\section*{The bed and its equilibrium law}

I consider a bed of hot vanadium granules that has come to equilibrium with argon carrying a little hydrogen and is then swept with hydrogen-free argon. I want the hydrogen concentration at the outlet as a function of time. I derive it first from the continuum balance by following characteristics, and then from a chain of equilibrium cells by bounding the outlet from both sides.

The bed occupies $0\le z\le L$ and has a uniform void fraction $\varepsilon$ and a uniform, constant temperature $T$. The velocity $v$ is the superficial one: the volume flow of gas at the temperature and pressure of the bed, divided by the full cross-section. I take $v$ to be constant, and the gas crosses the empty space of the bed in the time $\varepsilon L/v$. The concentration $c$ is the number of $\mathrm{H_2}$ molecules per unit \emph{gas} volume. The loading $q$ is the dissolved hydrogen per unit \emph{bed} volume, counted in pairs of atoms, so that $\varepsilon c+q$ is the total number of $\mathrm{H_2}$ equivalents per unit bed volume.

I treat the gas as ideal, with hydrogen partial pressure $p=ck_BT$, and the hydrogen in the metal as an ideal dilute solution of atoms, with $r\ll1$ hydrogen atoms per metal atom. With a reference pressure $p^\circ$, the chemical potentials are
\begin{equation}
\mu_{\mathrm{H_2}}=\mu^\circ_{\mathrm{H_2}}+k_BT\ln\frac{p}{p^\circ},
\qquad
\mu_{\mathrm H}=\mu^\circ_{\mathrm H}+k_BT\ln r .
\end{equation}
Equilibrium of dissociation, $\mu_{\mathrm{H_2}}=2\mu_{\mathrm H}$, gives Sieverts' law $r=K(p/p^\circ)^{1/2}$, where $K=\exp[(\mu^\circ_{\mathrm{H_2}}/2-\mu^\circ_{\mathrm H})/k_BT]$. If the solid has $n_M$ metal atoms per unit volume, then $q=(1-\varepsilon)n_Mr/2$, or
\begin{equation}\label{eq:law}
q=B\,c^{1/2},
\qquad
B=\frac{(1-\varepsilon)\,n_MK}{2}\left(\frac{k_BT}{p^\circ}\right)^{1/2}.
\end{equation}
By local equilibrium I mean that \eqref{eq:law} holds between each granule and the gas next to it at every instant.

At $t=0$ the bed is uniformly loaded, with $c=c_*$ and $q=q_*=Bc_*^{1/2}$. For $t>0$ the entering gas has $c=0$. I write $c_{\mathrm{out}}(t)$ for the concentration leaving at $z=L$.

\section*{First route: characteristics of the continuum balance}

In plug flow the hydrogen flux per unit cross-section is $vc$, with no dispersive term and no transport along the solid. The content of a thin slice changes by the difference of the fluxes through its faces:
\begin{equation}\label{eq:balance}
\frac{\partial}{\partial t}\left(\varepsilon c+q\right)+v\,\frac{\partial c}{\partial z}=0 .
\end{equation}
Where $c$ is positive and differentiable, I insert \eqref{eq:law} and divide by $v$:
\begin{equation}\label{eq:slow}
\sigma(c)\,\frac{\partial c}{\partial t}+\frac{\partial c}{\partial z}=0,
\qquad
\sigma(c)=\frac1v\left(\varepsilon+\frac{dq}{dc}\right)
=\frac1v\left(\varepsilon+\frac{B}{2c^{1/2}}\right).
\end{equation}
Along a curve with $dt/dz=\sigma(c)$, the left side of \eqref{eq:slow} is the total derivative $dc/dz$. The concentration is therefore constant on such a curve, and so is the slope $\sigma(c)$. Each concentration level travels on a straight line in the $(z,t)$ plane and needs the time $\sigma(c)$ per unit length. Since $\sigma$ grows as $c$ falls, lower levels travel more slowly.

\subsection*{The plateau}

The lines that start inside the bed at $t=0$ all carry $c_*$. They are parallel and fill the region $t\le z\,\sigma(c_*)$. The outlet thus stays at $c_*$ until the line from the inlet corner arrives, at
\begin{equation}\label{eq:tstar}
t_*=\frac{\varepsilon L}{v}+\tau_*,
\qquad
\tau_*=\frac{BL}{2v\,c_*^{1/2}}=\frac{q_*L}{2v\,c_*}.
\end{equation}

\subsection*{The tail}

At the corner $z=t=0$ the data jump from $c_*$ to zero, and \eqref{eq:slow} cannot be applied to a jump. I define the sudden purge as the limit of a gradual one. Let the inlet concentration fall smoothly and strictly from $c_*$ at $t=0$ to zero at $t=\delta$, and remain zero afterwards. Level $c$ then enters at a time $t_{\mathrm{in}}(c)$ between $0$ and $\delta$, with $t_{\mathrm{in}}(c_*)=0$ and $dt_{\mathrm{in}}/dc\le0$. It reaches the position $z$ at
\begin{equation}\label{eq:arrival}
t(z,c)=t_{\mathrm{in}}(c)+\frac zv\left(\varepsilon+\frac{B}{2c^{1/2}}\right).
\end{equation}
To obtain $c(z,t)$ I must be able to invert this relation. For $z>0$,
\begin{equation}
\frac{\partial t}{\partial c}=\frac{dt_{\mathrm{in}}}{dc}-\frac{Bz}{4v\,c^{3/2}}<0 ,
\end{equation}
so two different levels never arrive together, and no shock forms. As $c$ falls from $c_*$ toward zero, $t(z,c)$ rises from $z\,\sigma(c_*)$ without bound. One line, and no more than one, therefore passes through each point behind the plateau. The inverse function has $\partial c/\partial t=(\partial t/\partial c)^{-1}$ and $\partial c/\partial z=-\sigma\,(\partial t/\partial c)^{-1}$, so it satisfies \eqref{eq:slow}.

I now set $z=L$ in \eqref{eq:arrival} and use $0\le t_{\mathrm{in}}\le\delta$. For $t>t_*+\delta$,
\begin{equation}
\left[\frac{BL}{2(vt-\varepsilon L)}\right]^2
\le c_{\mathrm{out}}(t)\le
\left[\frac{BL}{2\,(v(t-\delta)-\varepsilon L)}\right]^2 .
\end{equation}
The shape of the inlet ramp has dropped out of both bounds. Letting $\delta\to0$ gives
\begin{equation}\label{eq:result}
c_{\mathrm{out}}(t)=
\begin{cases}
c_*, & 0\le t\le t_*,\\[4pt]
\left[\dfrac{BL}{2(vt-\varepsilon L)}\right]^2, & t\ge t_* .
\end{cases}
\end{equation}
The two branches meet at $t_*$ by \eqref{eq:tstar}. The same argument at any position gives the profile inside the bed, $c^{1/2}=Bz/[2(vt-\varepsilon z)]$ for $t\ge z\,\sigma(c_*)$.

\subsection*{Checking the inventory}

For $t\ge t_*$ this profile covers the whole bed. The hydrogen still inside, per unit cross-section, is
\begin{equation}\label{eq:inventory}
\begin{aligned}
M(t)&=\frac{B^2}{4}\int_0^L\left[\frac{\varepsilon z^2}{(vt-\varepsilon z)^2}+\frac{2z}{vt-\varepsilon z}\right]dz\\
&=\frac{B^2}{4}\left[\frac{z^2}{vt-\varepsilon z}\right]_0^L
=\frac{B^2L^2}{4(vt-\varepsilon L)} .
\end{aligned}
\end{equation}
Its rate of loss, $-dM/dt$, equals $vc_{\mathrm{out}}$ as given by \eqref{eq:result}. At the end of the plateau $M(t_*)=q_*L/2$, while the plateau itself has carried out $vc_*t_*=\varepsilon c_*L+q_*L/2$. The two add up to the initial content $(\varepsilon c_*+q_*)L$. An amount equal to half of the initially dissolved hydrogen leaves in the tail.

\section*{Second route: a chain of equilibrium cells}

I start again from \eqref{eq:law}, without using the partial differential equation or any result of the first route. I cut the bed into $N$ slices of length $\Delta=L/N$. The metal of each slice forms one well-mixed cell with no gas volume of its own, and the gas leaving a cell is in equilibrium with that metal. The void space of the slice forms a pipe after the cell, which delays the gas by $\varepsilon\Delta/v$ without mixing it. Mixing is thereby confined to a length $\Delta$, and I define plug flow as the limit $N\to\infty$ at fixed $L$.

All cells and pipes start in equilibrium at $c_*$. Cell $n$ notices nothing until the delay of the $n-1$ pipes ahead of it has elapsed, so I give it its own clock, $\tau=t-(n-1)\varepsilon\Delta/v$. Gas that leaves cell $n-1$ at a given reading of that cell's clock enters cell $n$ at the same reading of the next clock. At the outlet, behind all $N$ pipes,
\begin{equation}\label{eq:clock}
\tau=t-\frac{\varepsilon L}{v}.
\end{equation}
Let $c_n(\tau)$ be the concentration leaving cell $n$, with $c_0=0$ for the purge gas. The cell holds $B\Delta\,c_n^{1/2}$ per unit cross-section, and its balance is
\begin{equation}
B\Delta\,\frac{d\,c_n^{1/2}}{d\tau}=v\,(c_{n-1}-c_n).
\end{equation}
With $y_n=(c_n/c_*)^{1/2}$ and $x=v\,c_*^{1/2}\tau/(B\Delta)$, and a prime for $d/dx$, all parameters disappear:
\begin{equation}\label{eq:chain}
y_n'=y_{n-1}^2-y_n^2,
\qquad y_0=0,
\qquad y_n(0)=1\quad(1\le n\le N).
\end{equation}
My plan is to find an upper bound on the outlet, and then to show from conservation of hydrogen that the area between the bound and the outlet curve vanishes as $N\to\infty$.

\subsection*{Three ordering properties}

A linear equation $w'=-\lambda(x)\,w+S(x)$ has the solution
\begin{equation}\label{eq:lemma}
w(x)=w(0)\,e^{-\Lambda(x)}+\int_0^x e^{\Lambda(\xi)-\Lambda(x)}S(\xi)\,d\xi,
\qquad
\Lambda(x)=\int_0^x\lambda(\xi)\,d\xi .
\end{equation}
Hence $w(0)\ge0$ and $S\ge0$ imply $w\ge0$. I use this three times.

First, \eqref{eq:chain} has this form with $w=y_n$, $\lambda=y_n$ and $S=y_{n-1}^2$, so $y_n\ge0$.

Second, the rates of decrease $g_n=-y_n'$ obey $g_n'=-2y_ng_n+2y_{n-1}g_{n-1}$, with $g_0=0$, $g_1(0)=1$ and $g_n(0)=0$ for $n\ge2$. Induction on $n$ gives $g_n\ge0$. Each $y_n$ is thus non-increasing and stays between $0$ and $1$. Because the right side of \eqref{eq:chain} is a polynomial and the solution is bounded, the solution is unique and exists for all $x\ge0$.

Third, let $Y_n\ge0$ solve the same equations with $Y_0=0$ and other starting values. The differences $d_n=Y_n-y_n$ obey
\begin{equation}
d_n'=-(Y_n+y_n)\,d_n+(Y_{n-1}+y_{n-1})\,d_{n-1},
\qquad d_0=0 .
\end{equation}
By \eqref{eq:lemma} and induction, a solution that starts at or above $y_n$ in every cell remains so. The same holds with above and below exchanged.

\subsection*{A separable solution}

The right side of \eqref{eq:chain} is quadratic, which suggests $Y_n=a_n/(x+x_0)$ with any $x_0>0$. Substitution gives $a_n^2-a_n=a_{n-1}^2$ with $a_0=0$. The positive root is
\begin{equation}\label{eq:recursion}
a_n=\frac12+\sqrt{\frac14+a_{n-1}^2},
\qquad a_1=1 .
\end{equation}
For $a>0$ the root satisfies $a<\sqrt{1/4+a^2}<a+1/(8a)$, as squaring shows. By the left inequality each step adds at least $1/2$, so $a_n\ge(n+1)/2$ for $n\ge1$. For $n\ge2$ I then have $a_{n-1}\ge n/2$, and by the right inequality step $n$ adds at most $1/2+1/(4n)$. Summing the steps with $\sum_{n=2}^N1/n\le\ln N$ gives
\begin{equation}\label{eq:abounds}
\frac{N+1}{2}\le a_N\le\frac{N+1}{2}+\frac{\ln N}{4},
\end{equation}
so that $a_N/N\to1/2$.

The coefficients increase with $n$ from $a_1=1$ to $a_N$. The choice $x_0=1$ therefore starts at or above $y_n(0)=1$ in every cell, and the choice $x_0=a_N$ starts at or below it. By the third ordering property,
\begin{equation}\label{eq:sandwich}
\frac{a_n}{x+a_N}\le y_n(x)\le\frac{a_n}{x+1}
\qquad(1\le n\le N).
\end{equation}

\subsection*{Closing the gap by conservation}

To compare chains with different $N$, I use a time variable that does not contain $N$, and the normalised outlet concentration:
\begin{equation}\label{eq:theta}
\theta=\frac xN=\frac{v\,c_*^{1/2}\,\tau}{BL},
\qquad
f_N(\theta)=\frac{c_{\mathrm{out}}}{c_*}=y_N^2 .
\end{equation}
The upper bound in \eqref{eq:sandwich}, together with $y_N\le1$, gives an envelope:
\begin{equation}\label{eq:envelope}
f_N(\theta)\le U_N(\theta)=\min\left\{1,\ \frac{a_N^2}{(N\theta+1)^2}\right\}.
\end{equation}
I can find the area under each of these curves. When I add the $N$ equations \eqref{eq:chain}, the right sides telescope to $\left(\sum_n y_n\right)'=-y_N^2$. The sum starts at $N$ and tends to zero by \eqref{eq:sandwich}. Thus $\int_0^\infty y_N^2\,dx=N$, which means $\int_0^\infty f_N\,d\theta=1$.

The envelope equals $1$ up to $\theta=(a_N-1)/N$, and its falling part contributes the area $a_N/N$. The area between envelope and outlet curve is therefore
\begin{equation}\label{eq:gap}
G_N=\int_0^\infty(U_N-f_N)\,d\theta=\frac{2a_N-1}{N}-1\le\frac{\ln N}{2N},
\end{equation}
where the last step uses \eqref{eq:abounds}.

To pass from areas to values, I use the fact that $f_N$ and $U_N$ are non-increasing and that their difference is nowhere negative. For any $h>0$,
\begin{equation}
f_N(\theta)\ge\frac1h\int_\theta^{\theta+h}f_N\,d\theta'
\ge\frac1h\int_\theta^{\theta+h}U_N\,d\theta'-\frac{G_N}{h}
\ge U_N(\theta+h)-\frac{G_N}{h}.
\end{equation}
For $N\ge2$ I choose $h=h_N=[\ln N/(2N)]^{1/2}$, so that $G_N/h_N\le h_N$, and obtain
\begin{equation}
U_N(\theta+h_N)-h_N\le f_N(\theta)\le U_N(\theta).
\end{equation}
As $N\to\infty$, $h_N\to0$ and $a_N/N\to1/2$. At each fixed $\theta>0$ both sides then have the same limit:
\begin{equation}
\lim_{N\to\infty}f_N(\theta)=\min\left\{1,\ \frac{1}{4\theta^2}\right\}.
\end{equation}
The plateau ends at $\theta=1/2$, that is, at $\tau=BL/(2v\,c_*^{1/2})$. After it, \eqref{eq:theta} and \eqref{eq:clock} give
\begin{equation}
c_{\mathrm{out}}=\frac{c_*}{4\theta^2}
=\left[\frac{BL}{2v\tau}\right]^2
=\left[\frac{BL}{2(vt-\varepsilon L)}\right]^2 .
\end{equation}
The length of the plateau and the tail both agree with \eqref{eq:tstar} and \eqref{eq:result}.

\section*{What the tail implies}

In terms of the delayed time \eqref{eq:clock}, the tail is $c_{\mathrm{out}}=c_*(\tau_*/\tau)^2$. Once $t>t_*$ and $t\gg\varepsilon L/v$, it falls as $t^{-2}$. Its logarithmic decay rate is
\begin{equation}
-\frac{d\ln c_{\mathrm{out}}}{dt}=\frac{2}{\tau},
\end{equation}
which tends to zero, whereas an exponential has a constant rate. The initial concentration is absent from the second branch of \eqref{eq:result}. A heavier initial loading raises and shortens the plateau, after which the outlet joins the same tail.

The time needed to reach a target $c<c_*$, and the hydrogen left in the bed at that time, follow from \eqref{eq:result} and \eqref{eq:inventory}:
\begin{equation}\label{eq:target}
t(c)=\frac Lv\left(\varepsilon+\frac{B}{2c^{1/2}}\right),
\qquad
\frac{M}{q_*L}=\frac12\left(\frac{c}{c_*}\right)^{1/2}.
\end{equation}
Lowering the target a hundredfold multiplies the delayed time $\tau$ by ten.

For numbers I take a model getter metal with an assumed atom density $n_M$ of 70 nm$^{-3}$ and an assumed Sieverts constant $K$ of 0.03 at a reference pressure of 100 kPa, packed with an assumed void fraction of 0.4. The results belong to this model and are not measured properties of vanadium. The bed is 10 cm long and is held at 800 K and a total pressure of 100 kPa. The superficial velocity is 10 cm/s, and the initial hydrogen mole fraction in the argon is 100 ppm.

Equation \eqref{eq:law} gives an initial ratio $r$ of 300 ppm and $q_*/c_*$ = 6958. The gas crosses the bed in 0.400 s, and the plateau lasts 0.967 h. Equation \eqref{eq:target} gives the following values.

\begin{center}
\begin{tabular}{ccc}
Outlet mole fraction (ppm) & Purge time (h) & $M/(q_*L)$ (\%)\\
\hline
10 & 3.06 & 15.8\\
1 & 9.66 & 5\\
0.01 & 96.6 & 0.500\\
0.001 & 306 & 0.158
\end{tabular}
\end{center}

An exponential matched to the value and slope of the tail at the end of the plateau would be $c_*\exp[-2(\tau-\tau_*)/\tau_*]$. It would reach 0.001 ppm after 6.53 h, and would thus underestimate the purge time of the model by a factor of 46.8.

\section*{What each route assumes}

\subsection*{Premises common to both}

\begin{enumerate}
\item The bed is isothermal and uniformly packed, so $B$ and $\varepsilon$ are constants.
\item Hydrogen is dilute in the argon, argon is not absorbed, and the total pressure is uniform, so $v$ is constant.
\item The square-root law \eqref{eq:law} holds from $c_*$ down to zero. The metal stores hydrogen as an ideal dilute solution, with no traps and no second phase, and there is no other source or sink.
\item Equilibrium is local: transfer through the gas film, recombination at the surface and diffusion within a granule introduce no lag.
\item The initial loading is uniform and the purge gas contains no hydrogen.
\end{enumerate}
Since the routes share these premises, their agreement checks the mathematics and the treatment of the inlet jump. It does not test the premises themselves.

\subsection*{The first route}

The first route assumes a continuum with no axial dispersion from the outset. It also needs a rule for the inlet jump, because conservation does not settle the matter. A sharp step from $c=0$ to $c=c_*$, moving at the speed $vc_*/(\varepsilon c_*+q_*)$, satisfies the integral form of \eqref{eq:balance} with the same initial and inlet data. It would hold the outlet at $c_*$ until $\tau=2\tau_*$ and leave no tail. I excluded it by requiring the sudden purge to be the limit of gradual ones.

The construction uses the square root through two properties: $dq/dc$ increases as $c$ falls, and it diverges at $c=0$. It therefore carries over to $q=B_mc^m$ with $0<m<1$. The arrival condition $v\tau=L\,dq/dc$ then gives
\begin{equation}
c_{\mathrm{out}}=\left(\frac{mB_mL}{v\tau}\right)^{1/(1-m)}
\end{equation}
after the plateau. The exponent $2$ in \eqref{eq:result} is the case $m=1/2$, which comes from the splitting of each molecule into two dissolved atoms.

\subsection*{The second route}

The second route assumes complete mixing of the metal within each cell, a pure delay between cells, and the limit $N\to\infty$. It requires no differentiability in $z$ and no separate rule for the jump: the mixing within a cell makes the solution of \eqref{eq:chain} unique, and that solution converges to the curve with the tail. It uses the square root in the quadratic form of \eqref{eq:chain}, which allows the separable solution. Conservation of the total inventory, which served as a check in the first route, is here a step of the proof.

The limit $N\to\infty$ is needed for the sharp end of the plateau and for the amplitude of the tail, but not for its exponent. At any finite $N$, the bounds \eqref{eq:sandwich} give $xy_N\to a_N$ as $x\to\infty$, and so
\begin{equation}
\lim_{\tau\to\infty}\tau^2c_{\mathrm{out}}=A_N\left(\frac{BL}{2v}\right)^2,
\qquad
A_N=\left(\frac{2a_N}{N}\right)^2 .
\end{equation}
A single mixed cell has $A_1=4$. The recursion \eqref{eq:recursion} gives $A_2$ = 2.62 and $A_{10}$ = 1.41, and for 1000 cells the bounds \eqref{eq:abounds} place $A_N$ between 1.002 and 1.009. By the same bounds $A_N>1$ for every $N$, and $A_N\to1$. Mixing over a finite cell length thus raises the amplitude of the tail above that of \eqref{eq:result} and leaves the inverse-square law in place.

The normalised outlet concentration $c_{\mathrm{out}}/c_*$ is plotted against $\theta=\tau/(2\tau_*)$ on logarithmic axes for plug flow and for the solutions of \eqref{eq:chain} with one and two cells, together with the upper bound \eqref{eq:envelope} for ten cells. With one or two cells the outlet falls from the start, and the corner that plug flow has at $\theta=1/2$ is rounded off. At late times all the curves become parallel, with slope $-2$, and those of the chains lie above the plug-flow tail by the factors $A_1=4$, $A_2$ = 2.62 and $A_{10}$ = 1.41.

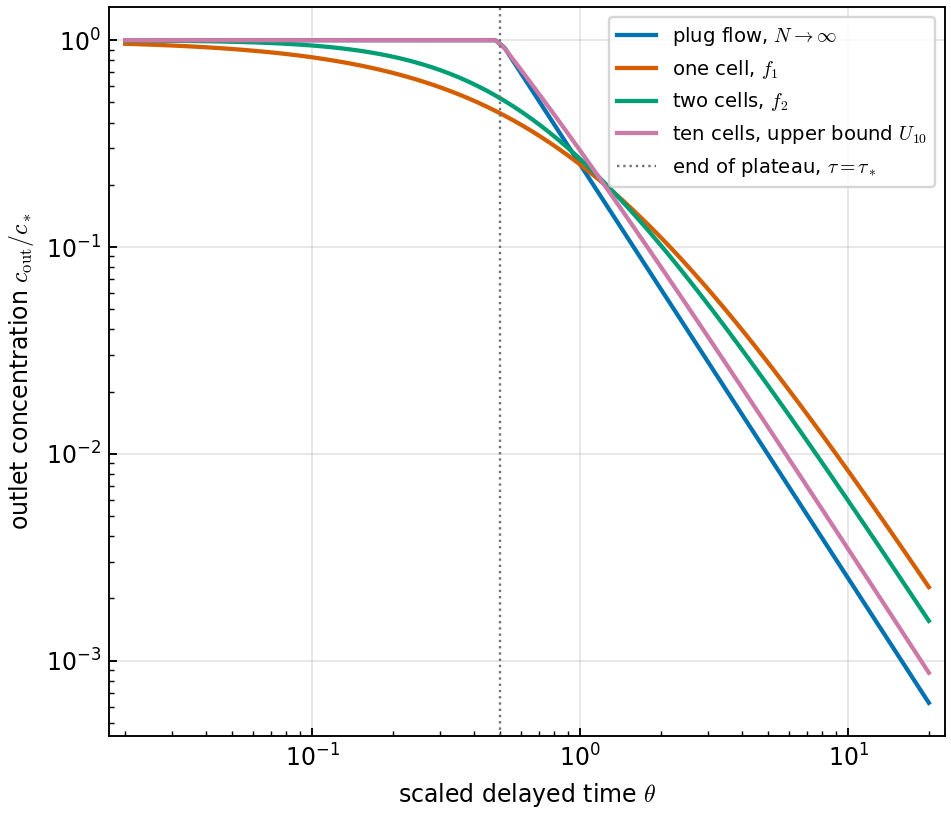

